## Film thickness from two reflectance extrema with dispersion

**The result and its conventions.** A plane wave in air (index 1) meets a flat, isotropic, non-magnetic film of thickness $d$ at angle $\theta$ to the normal. Let $\lambda$ be the vacuum wavelength, $n(\lambda)$ the real film index and $n_s$ the real, constant substrate index, with $1<n<n_s$. Define

$$s(\lambda)=\sqrt{n^2(\lambda)-\sin^2\theta},\quad c_0=\cos\theta,\quad s_s=\sqrt{n_s^2-\sin^2\theta},\quad \beta=\frac{2\pi d\,s}{\lambda}.$$

The electric field is perpendicular to the plane of incidence (s polarisation) and varies in time as $e^{-i\omega t}$. Two reflectance maxima at $L_1>L_2$, separated by $m$ fringes, give

$$\boxed{d=\frac{m}{2\left[\dfrac{s_2}{L_2}-\dfrac{s_1}{L_1}\right]}},\qquad s_i=s(L_i).$$

"Maximum" means here a wavelength at which the reflectance $R$ reaches that of the bare substrate,

$$R_s=\left(\frac{s_s-c_0}{s_s+c_0}\right)^2 .$$

Both derivations below show that $R$ cannot exceed $R_s$, so these points are true maxima of the spectrum.

**At "separated by $m$ fringes".** Define the order $N(\lambda)=2ds/\lambda=\beta/\pi$. Differentiation gives

$$\frac{d}{d\lambda}\frac{s}{\lambda}=-\frac{n\,n_g-\sin^2\theta}{s\,\lambda^2},\qquad n_g=n-\lambda\frac{dn}{d\lambda}.$$

If $dn/d\lambda\le 0$, then $n_g\ge n$ and $n\,n_g\ge n^2>\sin^2\theta$. The order therefore rises steadily as the wavelength falls, and no order is passed twice. If maxima sit at integer $N$, then "separated by $m$ fringes" means $N(L_2)-N(L_1)=m$, with $m-1$ further maxima between the two readings.

### First derivation: summing the reflected waves

**At "the path difference is $2ds$".** Let $\theta_1$ be the angle in the film, so $\sin\theta=n\sin\theta_1$. One passage down and up has optical length $2nd/\cos\theta_1$. Meanwhile the wave reflected at the top face travels $2d\tan\theta_1\sin\theta$ in air to the common wavefront. The difference is

$$\frac{2nd}{\cos\theta_1}-2d\tan\theta_1\,n\sin\theta_1=2nd\cos\theta_1=2ds .$$

Each round trip thus adds the phase $\psi=4\pi ds/\lambda=2\beta$.

**At "adding all the beams".** The amplitude reflection coefficients at the top and bottom faces are

$$a=\frac{c_0-s}{c_0+s},\qquad b=\frac{s-s_s}{s+s_s}.$$

From inside the film, the top face reflects with $-a$, and the product of its two transmission coefficients is $1-a^2$. Since $|ab|<1$, the geometric series converges:

$$r=a+(1-a^2)\,b\,e^{i\psi}\sum_{k=0}^{\infty}\left(-ab\,e^{i\psi}\right)^k=\frac{a+b\,e^{i\psi}}{1+ab\,e^{i\psi}} .$$

With $x=\cos\psi$,

$$R=\frac{a^2+b^2+2abx}{1+a^2b^2+2abx},\qquad \frac{\partial R}{\partial x}=\frac{2ab(1-a^2)(1-b^2)}{(1+a^2b^2+2abx)^2}.$$

**At "the maximum lies at $\cos\psi=1$".** In a dispersive film $a$ and $b$ change with wavelength too, so a condition on $\psi$ alone needs an argument. Since $c_0<s<s_s$, both $a$ and $b$ are negative and $ab>0$. Hence $R$ rises with $x$ and, at each wavelength, cannot exceed its value at $x=1$:

$$R\le\left(\frac{a+b}{1+ab}\right)^2=\left(\frac{c_0-s_s}{c_0+s_s}\right)^2=R_s .$$

The film index has dropped out of this bound. The bound is therefore one horizontal line for the whole spectrum, and $R$ touches it if and only if $\psi=2\pi N$ with integer $N$. At the two readings

$$\frac{2ds_1}{L_1}=N_1,\qquad \frac{2ds_2}{L_2}=N_1+m .$$

Subtraction removes the unknown $N_1$ and gives the boxed formula.

### Second derivation: the field as a boundary-value problem

**At "solve for the field".** This route uses neither rays nor a series. Let $z$ run from the top face at $0$ to the substrate at $d$, let $x$ now be the coordinate along the film, and put $k=2\pi/\lambda$. Writing the field as $u(z)\,e^{ikx\sin\theta}$ turns the wave equation in the film into

$$u''+k^2s^2u=0,$$

with $u$ and $u'$ continuous at both faces. The substrate carries the outgoing wave $t\,e^{iks_s(z-d)}$. Its values at $z=d$ fix the film field:

$$u(z)=t\left[\cos ks(z-d)+i\frac{s_s}{s}\sin ks(z-d)\right].$$

In air, $u=e^{ikc_0z}+r\,e^{-ikc_0z}$, so $2=u(0)+u'(0)/(ikc_0)$. Inserting the film field gives

$$\frac{2}{t}=\left(1+\frac{s_s}{c_0}\right)\cos\beta-i\left(\frac{s_s}{s}+\frac{s}{c_0}\right)\sin\beta .$$

**At "use energy conservation".** For real $s^2$ the wave equation makes $\mathrm{Im}(u^*u')$ independent of $z$. Equating its values in air and substrate gives $1-R=(s_s/c_0)|t|^2$. Therefore

$$\frac{1}{1-R}=\frac{(c_0+s_s)^2}{4c_0s_s}-K\sin^2\beta,\qquad K=\frac{(s^2-c_0^2)(s_s^2-s^2)}{4c_0s_s\,s^2}.$$

The first term equals $1/(1-R_s)$, and $K>0$ because $c_0<s<s_s$. So $R\le R_s$, with equality if and only if $\sin\beta=0$. The film then holds a whole number of half-periods of the function $\cos ksz$. Between the two readings $\beta$ grows by $m\pi$:

$$2\pi d\left(\frac{s_2}{L_2}-\frac{s_1}{L_1}\right)=m\pi ,$$

which is the boxed formula again.

### What each route assumes

**Common premises.** Both routes take parallel faces, coherent plane waves, a lossless film, a real constant $n_s$, the ordering $1<n<n_s$, and $dn/d\lambda\le0$ for the fringe count.

**First route.** It assumes Snell's law, the two relations for reflection and transmission at the top face seen from inside, and coherence over all round trips. Its sum also holds for a complex $b=|b|e^{i\varphi}$, with $b$ replaced by $|b|$ and $\psi$ by $\psi+\varphi$ in $R$. For two wavelengths at which this total phase differs by $2\pi m$,

$$d=\frac{m-(\varphi_2-\varphi_1)/2\pi}{2\left[s_2/L_2-s_1/L_1\right]},$$

where $\varphi$ is followed continuously. A substrate phase that is equal at both readings cancels. With a complex $b$ the horizontal bound is no longer proved.

**Second route.** It assumes the wave equation, continuity of $u$ and $u'$, and an outgoing wave in the substrate. Its flux relation, as written, needs a real $s_s$.

### Comments on use

**At "insert the numbers".** Take a model oxide film on a model semiconductor substrate, with assumed thickness 1000 nm, assumed index $n=A+B/\lambda^2$ with $A=$ 1.45 and $B=$ 3500 nm², and assumed substrate index 4. At $\theta=$ 30° the zeros of $dR/d\lambda$ in the complete expression for $R$ give these maxima:

| Order $N$ | $\lambda$ (nm) | $s$ |
|---|---|---|
| 4 | 684.510 | 1.36902 |
| 5 | 549.366 | 1.37341 |
| 6 | 459.569 | 1.37871 |

The outer pair has $m=2$ and returns $d=$ 1000.0 nm, the thickness put in.

The reflectance $R$ for s polarisation is plotted against the vacuum wavelength for this model, with $d=$ 1000 nm, $A=$ 1.45, $B=$ 3500 nm², $n_s=$ 4 and $\theta=$ 30° held fixed. The film's curve touches the horizontal line $R_s$ of the bare substrate at the three tabulated wavelengths and stays below it everywhere else.

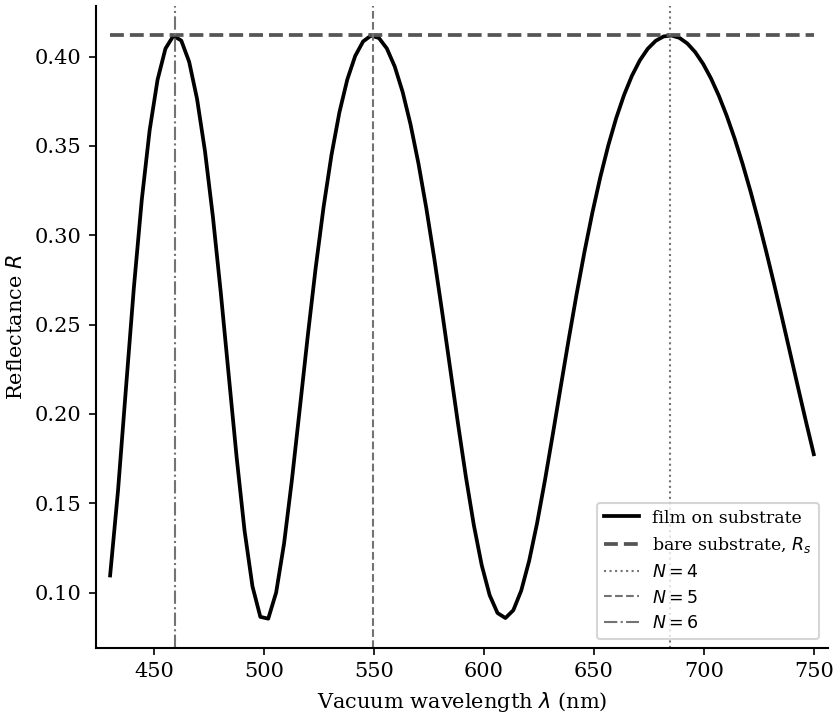

**At "use an average of $s$".** Let $\bar s=(s_1+s_2)/2$. Expanding the right side proves

$$\frac{s_2}{L_2}-\frac{s_1}{L_1}=\bar s\left(\frac1{L_2}-\frac1{L_1}\right)+\frac{s_2-s_1}{2}\left(\frac1{L_1}+\frac1{L_2}\right).$$

Replacing both $s_1$ and $s_2$ by $\bar s$ keeps the first term and drops the second. When the index is higher at the shorter wavelength, the dropped term is positive and the thickness comes out too large. For the outer pair of the model the excess is 17.9 nm.

**At "or use two minima".** At $\cos\beta=0$ the slope of $1/(1-R)$ is $-dK/d\lambda$, which need not vanish in a dispersive film. The spectral minimum is then displaced from the half-integer order. One Newton step from that order gives the displacement

$$\delta\lambda=\frac{K'}{2K\beta'^2-K''},$$

with primes for $d/d\lambda$. In the model, the minimum near $N=9/2$ lies 0.023 nm on the short-wavelength side. Putting the two spectral minima near $N=9/2$ and $N=11/2$ into the boxed formula with $m=1$ changes the thickness by 0.031 nm. The formula holds for minima without this change if $L_1$ and $L_2$ are the wavelengths of half-integer order.

**At "the order $N_1$ drops out".** It can be recovered from the same two readings:

$$N_1=\frac{m\,s_1/L_1}{s_2/L_2-s_1/L_1}.$$

Suppose $L_1$ is read too short and $L_2$ too long, each by an assumed 0.5 nm. The boxed formula then gives 1004.8 nm and $N_1=$ 4.022. Under the common premises $N_1$ is an integer, so it is rounded to 4. The single reading $L_1$ now gives $d=N_1L_1/(2s_1)=$ 999.26 nm, which is closer to the thickness put in.

**At "the other polarisation".** With the magnetic field perpendicular to the plane of incidence, let $u$ be that field. Now $u$ and $u'$ divided by the squared index are continuous. The second derivation goes through with $c_0$, $s$, $s_s$ replaced in the amplitudes and in $K$ by

$$q_0=c_0,\qquad q_1=\frac{s}{n^2},\qquad q_2=\frac{s_s}{n_s^2},$$

while $\beta$ keeps its $s$. The contacts with the bare-substrate reflectance stay at $\sin\beta=0$ wherever $K\ne0$. They are maxima for $K>0$ and minima for $K<0$, so the boxed formula applies to like contacts in either case.